# Time lag of crystal nucleation in amorphous Si

When an amorphous Si film that holds no crystalline clusters is brought to its annealing temperature, clusters must first fill the sizes between single atoms and the size at which they are counted. In the model below, the number counted per volume approaches a straight line $J(t-\theta)$, where $J$ is the steady nucleation rate. This page derives the time lag $\theta$ from the cluster equations in two ways.

## Model and conventions

A cluster holds $n$ atoms, and $N(n,t)$ is the mean number of such clusters per volume. Clusters change size by one atom at a time.

| Symbol | Meaning |
|---|---|
| $k^+(n)$ | rate at which one cluster goes from $n$ to $n+1$ |
| $k^-(n)$ | rate at which one cluster goes from $n$ to $n-1$ |
| $N_{eq}(n)$ | reference distribution defined by detailed balance |
| $I(n,t)$ | net flux from $n$ to $n+1$, per volume and time |
| $Q(t)$ | number per volume that has reached $L$ since $t=0$ |

Temperature and all rates are constant for $t>0$. Size 1 is held at $N(1,t)=N_{eq}(1)$. Clusters that reach $L$ are counted and removed, so $N(L,t)=0$, with $L\ge 3$ and finite.

Detailed balance reads

$$\beta(n)\equiv k^+(n)N_{eq}(n)=k^-(n+1)N_{eq}(n+1). \tag{1}$$

The flux and the cluster equations are then

$$I(n,t)=\beta(n)\left[\frac{N(n,t)}{N_{eq}(n)}-\frac{N(n+1,t)}{N_{eq}(n+1)}\right],\qquad 1\le n\le L-1, \tag{2}$$

$$\frac{dN(n,t)}{dt}=I(n-1,t)-I(n,t),\qquad 2\le n\le L-1. \tag{3}$$

The number passed is $Q(t)=\int_0^t I(L-1,t')\,dt'$.

## The result

Let $N_s(n)$ be the steady distribution and $y(n)=N_s(n)/N_{eq}(n)$. As $t\to\infty$, $Q(t)-J(t-\theta)\to 0$ with

$$\theta=\frac1J\sum_{n=2}^{L-1}N_{eq}(n)\,y(n)[1-y(n)]-\frac1J\sum_{n=2}^{L-1}N(n,0)[1-y(n)]. \tag{4}$$

The first term is the lag $\theta_0$ of an initially empty film. The second is the reduction by clusters present at $t=0$.

## Steady state and the approach to it

In the steady state every flux equals $J$, so (2) gives

$$y(n)-y(n+1)=\frac{J}{\beta(n)},\qquad y(1)=1,\quad y(L)=0. \tag{5}$$

Summing (5) over all steps, and over the steps below $n$, gives

$$\frac1J=\sum_{m=1}^{L-1}\frac1{\beta(m)},\qquad 1-y(n)=J\sum_{m=1}^{n-1}\frac1{\beta(m)}. \tag{6}$$

To show that the film reaches this state, put $u(n,t)=[N(n,t)-N_s(n)]/N_{eq}(n)$, which vanishes at $n=1$ and $n=L$. Equations (2) and (3) also hold for the deviation from the steady state. Multiplying the equation for each size by $u(n,t)$ and summing by parts gives

$$\frac{d}{dt}\,\frac12\sum_{n=2}^{L-1}N_{eq}(n)u(n,t)^2=-\sum_{n=1}^{L-1}\beta(n)[u(n,t)-u(n+1,t)]^2.$$

The right side is zero only if all $u(n,t)$ are equal, and hence zero, because $u(1,t)=0$. Both sums are quadratic in finitely many variables, so the sum on the right is at least a fixed positive multiple of the quantity being differentiated. The deviation therefore decays exponentially, and its time integral exists.

## Route 1: time moments of the cluster equations

This route integrates the equations over all time and solves for the accumulated deviations. Define

$$M(n)=\int_0^\infty[N(n,t)-N_s(n)]\,dt,\qquad D(n)=\int_0^\infty[I(n,t)-J]\,dt.$$

Since $Q(t)-Jt\to D(L-1)$, the lag is $\theta=-D(L-1)/J$. What remains is to find $D(L-1)$.

**Step 1: integrate the balance.** Equation (3), integrated from $0$ to $\infty$, gives

$$N_s(n)-N(n,0)=D(n-1)-D(n).$$

Adding these relations from size $n+1$ up to $L-1$ gives

$$D(n)=D(L-1)+\sum_{m=n+1}^{L-1}[N_s(m)-N(m,0)]. \tag{7}$$

**Step 2: integrate the flux law.** Equation (2) is linear, so

$$\frac{D(n)}{\beta(n)}=\frac{M(n)}{N_{eq}(n)}-\frac{M(n+1)}{N_{eq}(n+1)}.$$

Both ends are fixed, so $M(1)=M(L)=0$. The sum over $n$ telescopes to zero:

$$\sum_{n=1}^{L-1}\frac{D(n)}{\beta(n)}=0. \tag{8}$$

**Step 3: combine.** Multiply (8) by $J$. By (5), the weights become $y(n)-y(n+1)$, and their sum is 1. Inserting (7) gives

$$D(L-1)=-\sum_{n=1}^{L-1}[y(n)-y(n+1)]\sum_{m=n+1}^{L-1}[N_s(m)-N(m,0)].$$

Exchange the order of the sums. A given $m$ occurs for $n=1,\dots,m-1$, and the weights of these terms add up to $1-y(m)$. Hence

$$D(L-1)=-\sum_{m=2}^{L-1}[N_s(m)-N(m,0)][1-y(m)].$$

Dividing by $-J$ and writing $N_s=N_{eq}\,y$ gives (4).

## Route 2: counting the fates of clusters

This route follows single clusters and uses no time moments. A cluster is born when size 1 becomes size 2, and it ends either by returning to size 1 or by reaching $L$. Let $p(n)$ be the probability that a cluster now at size $n$ reaches $L$ before size 1.

**Step 1: find the probability.** Conditioning on the next change of size gives

$$k^+(n)[p(n+1)-p(n)]=k^-(n)[p(n)-p(n-1)],\qquad p(1)=0,\quad p(L)=1.$$

Multiply by $N_{eq}(n)$ and use (1):

$$\beta(n)[p(n+1)-p(n)]=\beta(n-1)[p(n)-p(n-1)].$$

The product $\beta(n)[p(n+1)-p(n)]$ is thus the same for every $n$. Call it $C$. Since the increments of $p$ add up to 1, $C=1/\sum_m 1/\beta(m)$. Comparison with (6) gives

$$C=J,\qquad p(n)=1-y(n). \tag{9}$$

**Step 2: count the births that succeed.** Clusters are born at the rate $k^+(1)N_{eq}(1)=\beta(1)$ per volume. A fraction $p(2)=J/\beta(1)$ of them will reach $L$. Successful clusters are therefore born at the constant rate $J$ from $t=0$ onwards, even while none has yet arrived.

**Step 3: balance the successful clusters.** Up to time $t$, the mean number that has passed or is destined to pass is $Jt$ from births plus $\sum_n N(n,0)p(n)$ from the initial clusters. Of these, some are still on their way. Because the rates depend on the present size alone, a cluster at size $n$ at time $t$ will succeed with probability $p(n)$, whatever its past. The number still on its way is thus $\sum_n N(n,t)p(n)$, and

$$Q(t)=Jt+\sum_{n=2}^{L-1}N(n,0)[1-y(n)]-\sum_{n=2}^{L-1}N(n,t)[1-y(n)]. \tag{10}$$

**Step 4: let the time grow.** With $N(n,t)\to N_s(n)=N_{eq}(n)y(n)$, equation (10) turns into $J(t-\theta)$ with $\theta$ from (4).

In this reading, $J\theta_0$ is the steady stock of clusters that will succeed but have not yet arrived.

## What each route assumes

Both routes share these premises:

- Sizes change by single atoms, at rates that depend on size and not on time.
- Clusters do not merge or compete, so the equations are linear in $N$.
- Size 1 stays at its fixed density, so consumption of the amorphous phase is left out.
- Clusters are removed at a finite size $L$.

Detailed balance adds no restriction on the positive rates of such a chain. Given $N_{eq}(1)$, equation (1) defines $N_{eq}$ size by size. If $N_{eq}$ is instead computed from a free energy, $k^-$ has to follow from (1).

**Route 1** treats $N(n,t)$ as the solution of linear differential equations and needs no statement about individual clusters. It requires that the deviations can be integrated to infinite time, which the exponential decay above secures. It delivers the long-time line.

**Route 2** requires a probabilistic reading: $N(n,t)$ is a mean density, and a cluster has no memory of its past sizes. It delivers (10) at every time. The approach to the steady state enters in its last step.

## Two cases to check by hand

**One intermediate size, $L=3$.** Let $r=k^+(2)+k^-(2)$. An initially empty film has $N(2,t)=(\beta(1)/r)(1-e^{-rt})$. Integrating $k^+(2)N(2,t)$ gives

$$Q(t)=J\left[t-\frac{1-e^{-rt}}{r}\right],\qquad J=\frac{k^+(2)\beta(1)}{r}.$$

The lag is $1/r$. Equation (4) gives the same, since $y(2)=k^-(2)/r$.

**Flat reference distribution.** Let every $k^\pm$ equal $k$ and let $N_{eq}$ be independent of $n$. With $M=L-1$ steps, $1-y(n)=(n-1)/M$ and $J=kN_{eq}/M$. Then

$$\theta_0=\frac Mk\sum_{m=1}^{M-1}\frac mM\left(1-\frac mM\right)=\frac{M^2-1}{6k}.$$

## Clusters left from deposition

Equation (4) holds for any initial distribution. Three choices show what the second term does:

- If $N(n,0)=fN_s(n)$ with a constant $f$, then $\theta=(1-f)\theta_0$. A film that starts in the steady state has no lag.
- If $N(n,0)=N_{eq}(n)$, then $\theta=-(1/J)\sum_n N_{eq}(n)[1-y(n)]^2$, which is negative. The long-time line then lies above $Jt$.
- If an otherwise empty film holds $S$ clusters per volume, all of size $n_0$, then $\theta=\theta_0-S[1-y(n_0)]/J$.

In the last case the lag vanishes at

$$S_0=\frac{J\theta_0}{1-y(n_0)}, \tag{11}$$

and it is negative for larger $S$.

The number passed, scaled as $rQ/J$, is plotted against $rt$ for the case $L=3$ with $r=k^+(2)+k^-(2)$, starting from $N(2,0)=fN_s(2)$ with $f=0$, 1 and 2. The empty film approaches a line that meets $Q=0$ at $rt=1$, which is its lag, while the film that starts in the steady state follows $Jt$ from the beginning. With $f=2$ the count runs above $Jt$ and approaches a line with a negative lag.

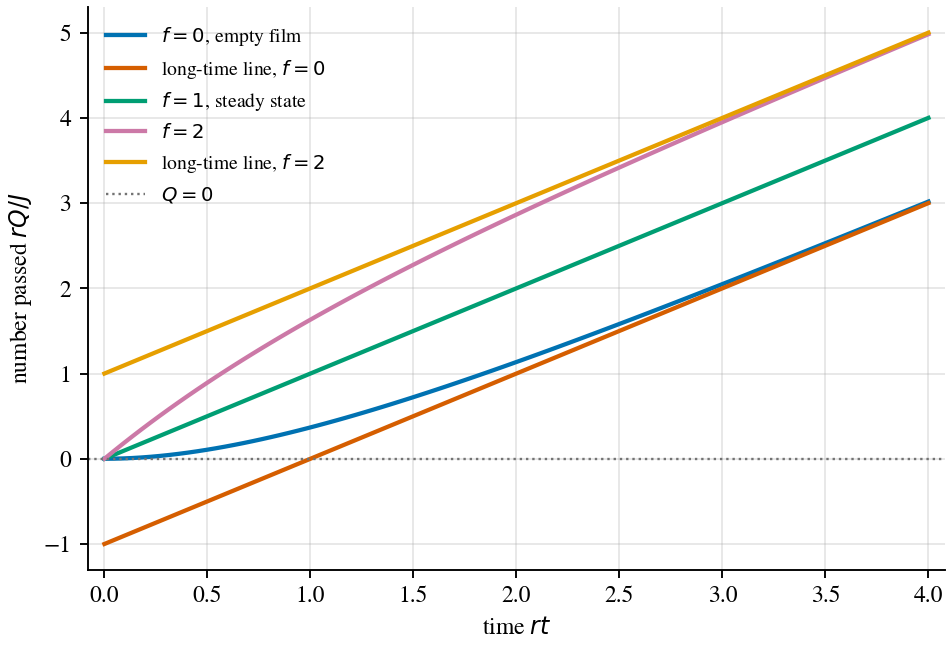

## Reading the lag from a count

Suppose the film starts empty and a tangent to $Q(t)$ is extended back to the time axis. It meets the axis at

$$\tau(t)=t-\frac{Q(t)}{I(L-1,t)}.$$

The time derivatives $dN(n,t)/dt$ obey the cluster equations without the source term. They start as $\beta(1)$ at size 2 and as zero elsewhere. The coefficients that couple different sizes are non-negative, so these derivatives never become negative. The flux $I(L-1,t)=k^+(L-1)N(L-1,t)$ therefore never falls, and

$$\frac{d\tau}{dt}=\frac{Q(t)}{I(L-1,t)^2}\,\frac{dI(L-1,t)}{dt}\ge 0.$$

Since $\tau(t)\to\theta_0$ at long times, a tangent taken at a finite time cannot give more than $\theta_0$.

## Worked model film

The following film is a model for the amorphous Si setting, and its results belong to the model. The annealing temperature is 900 K. The work to form a cluster, counted from size 1, is

$$W(n)=a\,(n^{2/3}-1)-g\,(n-1),$$

with an assumed interface coefficient $a$ = 0.5 eV and an assumed driving energy $g$ = 0.1 eV per atom. The reference distribution and the growth rate are

$$N_{eq}(n)=N_1e^{-W(n)/k_BT},\qquad k^+(n)=\Gamma n^{2/3}.$$

The assumed density of size 1 is $N_1$ = 5 × 10²² cm⁻³, the assumed attachment frequency is $\Gamma$ = 0.1 s⁻¹, and the assumed counting size is $L$ = 80. Taking $n$ as continuous, $W$ has its maximum at $n^*=(2a/3g)^3$ = 37.0 atoms.

**Empty film.** The sums in (6) and (4) give

- $J$ = 1.76 × 10¹³ cm⁻³ s⁻¹,
- $\theta_0$ = 259 s.

A common factor in all rates multiplies $J$ and divides $\theta_0$, because $y$ stays the same. A common factor in $N_{eq}$ multiplies $J$ and leaves $\theta_0$ unchanged. Thus $\theta_0$ scales as $1/\Gamma$ and does not depend on $N_1$.

**Approach to the line.** Solving the cluster equations for the empty film gives these values:

| $t/\theta_0$ | $Q/(J\theta_0)$ | line $(t-\theta_0)/\theta_0$ | tangent intercept $\tau/\theta_0$ |
|---|---|---|---|
| 1 | 0.140 | 0 | 0.759 |
| 2 | 1.01 | 1 | 0.975 |
| 3 | 2.00 | 2 | 0.998 |

**Film with clusters.** Now let the film hold an assumed density $S$ = 2 × 10¹⁵ cm⁻³ of clusters with an assumed size of $n_0$ = 37 atoms. Each reaches $L$ before size 1 with probability $1-y(n_0)$ = 0.500. The lag becomes 203 s. By (11), it would vanish at $S_0$ = 9.13 × 10¹⁵ cm⁻³.

To repeat the calculation for another film:

1. Choose $k^+$, $N_{eq}$ and the size $L$ at which clusters are counted.
2. Compute $\beta(n)$ from (1), then $J$ and $y(n)$ from (6).
3. Evaluate the first sum in (4) for the empty film.
4. Subtract the second sum for the clusters present when the anneal begins.

The lag obtained belongs to the chosen $L$, since $L$ enters $J$, $y$ and the range of the sums.